ANISOTROPIC MAGNETORESISTANCE AND PLANAR HALL EFFECT FROM SYMMETRY
Solution key

QUESTION

A uniformly magnetised, isotropic ferromagnet carries a current density j. The unit vector m gives the direction of its magnetisation.

(a) Find the most general linear relation between the electric field E and j that isotropy allows.
(b) Write the resistivity tensor in components and separate its parts even and odd in m.
(c) A film lies in the xy plane and carries current along x. Find the longitudinal and transverse resistivities for m in the plane at angle θ to the current.
(d) Find the mean longitudinal resistivity over all directions of m in three dimensions, and determine how it is related to the resistivity of a demagnetised sample.
(e) Evaluate the results for a model Ni₇₀Co₃₀ film.

PREMISES AND CONVENTIONS

P1. The response is local and linear: E_i = Σ_j ρ_ij(m) j_j. The first index belongs to the field, the second to the current.

P2. The magnetisation has fixed magnitude, and the resistivity depends on its direction m alone. Temperature is fixed, and any direct effect of an applied magnetic field is left out of the model.

P3. The material has no preferred direction apart from m. Rotating m by a proper rotation R therefore rotates the whole response:

  ρ(Rm) = R ρ(m) Rᵀ.  (1)

P4. The film obeys the same isotropic law as the bulk; its surfaces add no further preferred direction to the resistivity tensor.

The axes x, y, z are right-handed. The angle θ is measured from +x towards +y. Angle brackets ⟨ ⟩ denote a mean, and Δρ = ρ∥ − ρ⊥, with ρ∥ and ρ⊥ defined in part (a).

SOLUTION (a): THE GENERAL LAW

Step 1. Put m along the third axis, m = e₃, and call the tensor for this direction ρ⁰. A rotation about e₃ leaves m unchanged, so (1) requires

  ρ⁰ = R ρ⁰ Rᵀ for every rotation R about e₃.  (2)

Step 2. Choose a half turn, R = diag(−1, −1, 1). It reverses the sign of the elements 13, 23, 31 and 32. By (2) each of these equals its own negative, so all four vanish.

Step 3. Choose a quarter turn, which takes e₁ to e₂ and e₂ to −e₁. Let the remaining upper block have rows (a, b) and (c, d). Multiplying out R ρ⁰ Rᵀ gives a block with rows (d, −c) and (−b, a). Condition (2) then demands

  a = d, b = −c.

Step 4. Name the three remaining constants: ρ⊥ = a, ρ_H = c and ρ∥ = ρ⁰₃₃. The tensor has the rows

  ρ⁰ = ( ρ⊥, −ρ_H, 0 )
     ( ρ_H, ρ⊥, 0 )
     ( 0, 0, ρ∥ ).  (3)

Step 5. The two special rotations gave necessary conditions. They are also sufficient. The upper block of (3) is ρ⊥ times the identity plus ρ_H times the quarter-turn matrix, and both commute with every rotation in the plane. Hence (3) satisfies (2) for every angle, and symmetry puts no further restriction on the three constants.

Step 6. Write (3) in vector form. For m = e₃,

  (m·j) m = (0, 0, j₃), m × j = (−j₂, j₁, 0).

The product ρ⁰ j is therefore

  E = ρ⊥ [ j − (m·j) m ] + ρ∥ (m·j) m + ρ_H m × j.

Step 7. Extend this to any direction. Choose a proper rotation R with R e₃ = m. By (1), E = R ρ⁰ j′ with j′ = Rᵀ j. A proper rotation preserves scalar products and carries vector products along:

  e₃·j′ = m·j, R(e₃ × j′) = m × j.

Two rotations that both take e₃ to m differ by a rotation about e₃, which leaves ρ⁰ unchanged by (2). The result thus does not depend on the choice of R. Collecting terms,

  E = ρ⊥ j + Δρ (m·j) m + ρ_H m × j.  (4)

This is the required law.

Step 8. Read off the meaning of the constants. For j parallel to m, the vector product vanishes and E = ρ∥ j. For j perpendicular to m, the component of E along j is ρ⊥ j, and a further component ρ_H j appears along m × j.

Step 9. Check inversion. The magnetisation is an axial vector, so inversion leaves m unchanged. Both E and j change sign, so ρ_ij is unchanged as well. Inversion symmetry therefore neither removes a term from (4) nor adds one.

SOLUTION (b): COMPONENTS AND PARITY

Step 1. With the Levi-Civita symbol ε_ijk, where ε_xyz = +1, the i component of m × j is −Σ_jk ε_ijk m_k j_j. Equation (4) becomes

  ρ_ij(m) = ρ⊥ δ_ij + Δρ m_i m_j − ρ_H Σ_k ε_ijk m_k.  (5)

Step 2. The first two terms are symmetric in i and j and even in m. The third is antisymmetric in i and j and odd in m. Exchanging the indices therefore has the same effect as reversing m:

  ρ_ij(m) = ρ_ji(−m).

This is Onsager's relation for P2. Here it follows from isotropy and need not be imposed separately.

Step 3. For a current along x, the transverse field in the film plane is governed by

  ρ_yx(m) = Δρ m_x m_y + ρ_H m_z.  (6)

The two contributions are separated by reversing m:

  [ρ_yx(m) + ρ_yx(−m)]/2 = Δρ m_x m_y,
  [ρ_yx(m) − ρ_yx(−m)]/2 = ρ_H m_z.

The first is the planar Hall term and the second is the anomalous Hall term. The planar Hall term belongs to the symmetric part of the tensor and has the same origin as the anisotropic magnetoresistance.

Step 4. The heat produced per unit volume and time is

  j·E = ρ⊥ j² + Δρ (m·j)²,

because j·(m × j) = 0. Splitting j into parts along and across m turns this into ρ∥ j∥² + ρ⊥ j⊥². It is positive for every nonzero j if ρ∥ > 0 and ρ⊥ > 0, which is assumed from here on.

SOLUTION (c): MAGNETISATION IN THE FILM PLANE

Step 1. Insert m = (cos θ, sin θ, 0) and j = (j, 0, 0) into (4). Then m·j = j cos θ and m × j = (0, 0, −j sin θ). The field components are

  E_x = j (ρ⊥ + Δρ cos²θ),
  E_y = j Δρ sin θ cos θ,
  E_z = −j ρ_H sin θ.

Step 2. Divide the in-plane components by j:

  ρ_xx = ρ⊥ + Δρ cos²θ,  (7)
  ρ_yx = ρ_xy = Δρ sin θ cos θ.  (8)

The equality of ρ_yx and ρ_xy follows from (5), since m_z = 0 removes the antisymmetric term from this pair of elements. The component E_z points across the film thickness. It makes no contribution to a voltage between two probes at the same height z.

Step 3. Use cos²θ = (1 + cos 2θ)/2 and sin θ cos θ = (sin 2θ)/2:

  ρ_xx = (ρ∥ + ρ⊥)/2 + (Δρ/2) cos 2θ,
  ρ_xy = (Δρ/2) sin 2θ.

Both have period π in θ, so reversing an in-plane m changes neither. Replacing θ by −θ leaves ρ_xx unchanged and reverses ρ_xy. For Δρ > 0, the largest ρ_xx occurs at θ = 0 and the largest ρ_xy at θ = π/4. Over a full turn each quantity spans a range |Δρ|.

Step 4. Verify the sign of (8) by projection. Let n = (sin θ, −cos θ, 0), a unit vector perpendicular to m. Then the unit vector along x is cos θ m + sin θ n. The symmetric part of the response multiplies the component along m by ρ∥ and the component along n by ρ⊥:

  E_y/j = ρ∥ cos θ sin θ + ρ⊥ sin θ (−cos θ) = Δρ sin θ cos θ.

This agrees with (8). The transverse field arises because the two current components meet different resistivities, so that E is no longer parallel to j.

Step 5. Compare with m turned in the yz plane. There m_x = 0, and (5) gives ρ_xx = ρ⊥ for every such direction. Under P3 and P4, magnetisation along y and magnetisation along z therefore give the same longitudinal resistivity.

SOLUTION (d): AVERAGE AND DEMAGNETISED STATE

Step 1. Let all directions of m in three dimensions be equally likely. Reversing one component of m leaves this distribution unchanged, so ⟨m_i m_j⟩ = 0 for i ≠ j. The three diagonal means are equal, and their sum is ⟨m·m⟩ = 1. Hence ⟨m_i m_j⟩ = δ_ij/3. Likewise ⟨m_k⟩ = 0, which removes the ρ_H term. The mean of (5) is ρ_av δ_ij, with

  ρ_av = ρ⊥ + Δρ/3 = (ρ∥ + 2ρ⊥)/3.  (9)

Step 2. Relate ρ_av to a demagnetised sample. The sample is modelled as a periodic repetition of a large cell containing domains with evenly distributed directions. The local law holds everywhere, ρ_H is set to zero in this part, and the effective response is taken to be isotropic:

  ⟨E⟩ = ρ_eff J, J = ⟨j⟩.

Here the means run over the cell. In the steady state ∇·j = 0 and E = ⟨E⟩ − ∇φ, with φ periodic.

Step 3. For any periodic field v with ∇·v = 0,

  ⟨v·∇φ⟩ = ⟨∇·(φv)⟩ = 0,  (10)

because the fluxes of φv through opposite faces of the cell cancel. Taking v = j gives ⟨j·E⟩ = J·⟨E⟩ = ρ_eff J².

Step 4. Obtain an upper bound. Write j = J + δj, where ⟨δj⟩ = 0 and ∇·δj = 0. By (10), ⟨δj·E⟩ = 0. Since ρ is symmetric for ρ_H = 0,

  ⟨J·ρJ⟩ = ⟨(j − δj)·ρ(j − δj)⟩
     = ⟨j·E⟩ − 2⟨δj·E⟩ + ⟨δj·ρδj⟩
     = ρ_eff J² + ⟨δj·ρδj⟩.

The last term cannot be negative, by part (b), Step 4. The left side equals ρ_av J². Therefore ρ_eff ≤ ρ_av, with equality if the current density is uniform.

Step 5. Obtain a lower bound. Let σ = ρ⁻¹, which has the value 1/ρ∥ along m and 1/ρ⊥ across it. Write E = ⟨E⟩ + δE with δE = −∇φ. By (10), ⟨δE·j⟩ = 0. The same expansion gives

  ⟨ ⟨E⟩·σ⟨E⟩ ⟩ = ⟨E·j⟩ + ⟨δE·σδE⟩ ≥ ⟨E·j⟩ = ⟨E⟩²/ρ_eff.

The directional mean of σ, found as in Step 1, is (1/ρ∥ + 2/ρ⊥)/3. Thus 1/ρ_eff cannot exceed this mean, and

  ρ_low ≤ ρ_eff ≤ ρ_av, ρ_low = 3ρ∥ρ⊥/(2ρ∥ + ρ⊥).  (11)

Step 6. Subtract the bounds. Over the common denominator 3(2ρ∥ + ρ⊥), the numerator is

  (ρ∥ + 2ρ⊥)(2ρ∥ + ρ⊥) − 9ρ∥ρ⊥ = 2ρ∥² − 4ρ∥ρ⊥ + 2ρ⊥² = 2(Δρ)².

Hence

  ρ_av − ρ_low = 2(Δρ)²/[3(2ρ∥ + ρ⊥)].  (12)

The gap is of second order in Δρ. To first order in Δρ, the demagnetised resistivity is therefore (ρ∥ + 2ρ⊥)/3.

Step 7. Express the saturated states relative to this mean:

  ρ∥ − ρ_av = 2Δρ/3, ρ⊥ − ρ_av = −Δρ/3.

The two changes have opposite signs, and the longitudinal one is twice as large in magnitude. The anisotropic magnetoresistance ratio is defined here as Δρ/ρ_av.

Step 8. Distinguish the in-plane mean. If m is spread evenly over directions in the film plane, then ⟨cos²θ⟩ = 1/2, and the mean of (7) is (ρ∥ + ρ⊥)/2. It exceeds ρ_av by Δρ/6. The distribution of m must therefore be stated whenever a mean is used as reference.

SOLUTION (e): MODEL Ni₇₀Co₃₀ FILM

Data. The subscripts give the composition in atomic percent. The resistivities are assumed parameters of the model film: ρ⊥ = 150 Ω nm and ρ∥ = 160 Ω nm. The film is a strip of thickness t = 30 nm and width w = 0.02 mm. Its longitudinal probes are L = 0.2 mm apart, and it carries a current I = 1 mA along +x. The magnetisation is uniform and lies in the plane at θ = π/6. The current density is taken as uniform between the probes, and the transverse probes draw no current.

Step 1. The resistivity difference is Δρ = 10.0 Ω nm. With cos²θ = 3/4 and sin θ cos θ = √3/4, equations (7) and (8) give

  ρ_xx = 157.5 Ω nm,
  ρ_xy = 4.33 Ω nm.

Step 2. The current density is j = I/(wt) = 1.67 × 10⁹ A/m².

Step 3. Define V_x as the potential at the first longitudinal probe minus that at the second, the second lying further along +x. Since E_x is uniform,

  V_x = E_x L = ρ_xx I L/(wt) = 52.5 mV.

Step 4. Define V_y as the potential at the edge y = 0 minus that at the edge y = w, with both probes at the same x and z. Then

  V_y = E_y w = ρ_xy I/t = 0.144 mV.

The width cancels from V_y. Turning the magnetisation to θ = −π/6 would leave V_x unchanged and reverse V_y.

The planar Hall resistivity ρ_xy peaks at θ = π/4 and again half a turn away, where ρ_xx is midway between its extremes. The curves show ρ_xx − ρ⊥ and ρ_xy from (7) and (8) against the in-plane angle, with ρ⊥ = 150 Ω nm and ρ∥ = 160 Ω nm held fixed. The vertical line marks the angle used for the model film.

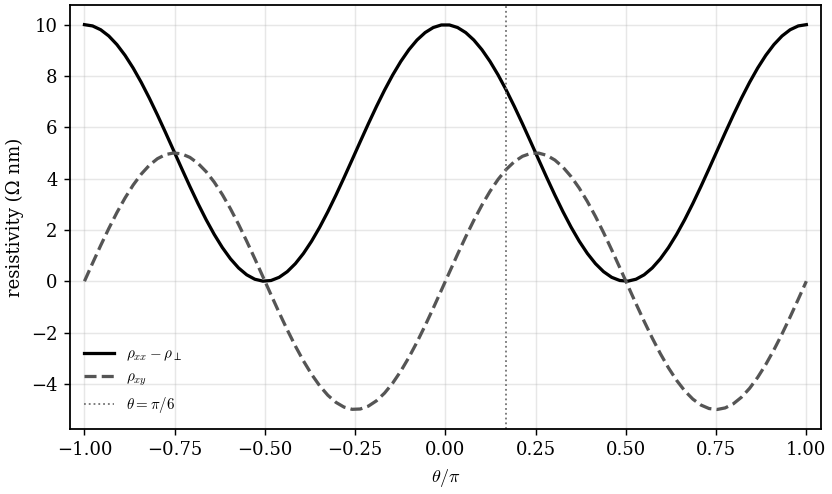

Step 5. The mean over all directions in three dimensions is ρ_av = 153.33 Ω nm, and the anisotropic magnetoresistance ratio is Δρ/ρ_av = 0.0652. For ρ_H = 0, the lower bound in (11) is ρ_low = 153.19 Ω nm. The resistivity of the model's demagnetised state, with domain directions spread evenly in three dimensions, lies between these two values.

Answer. For the assumed resistivities, the model film gives a longitudinal voltage of 52.5 mV and a planar Hall voltage of 0.144 mV at θ = π/6.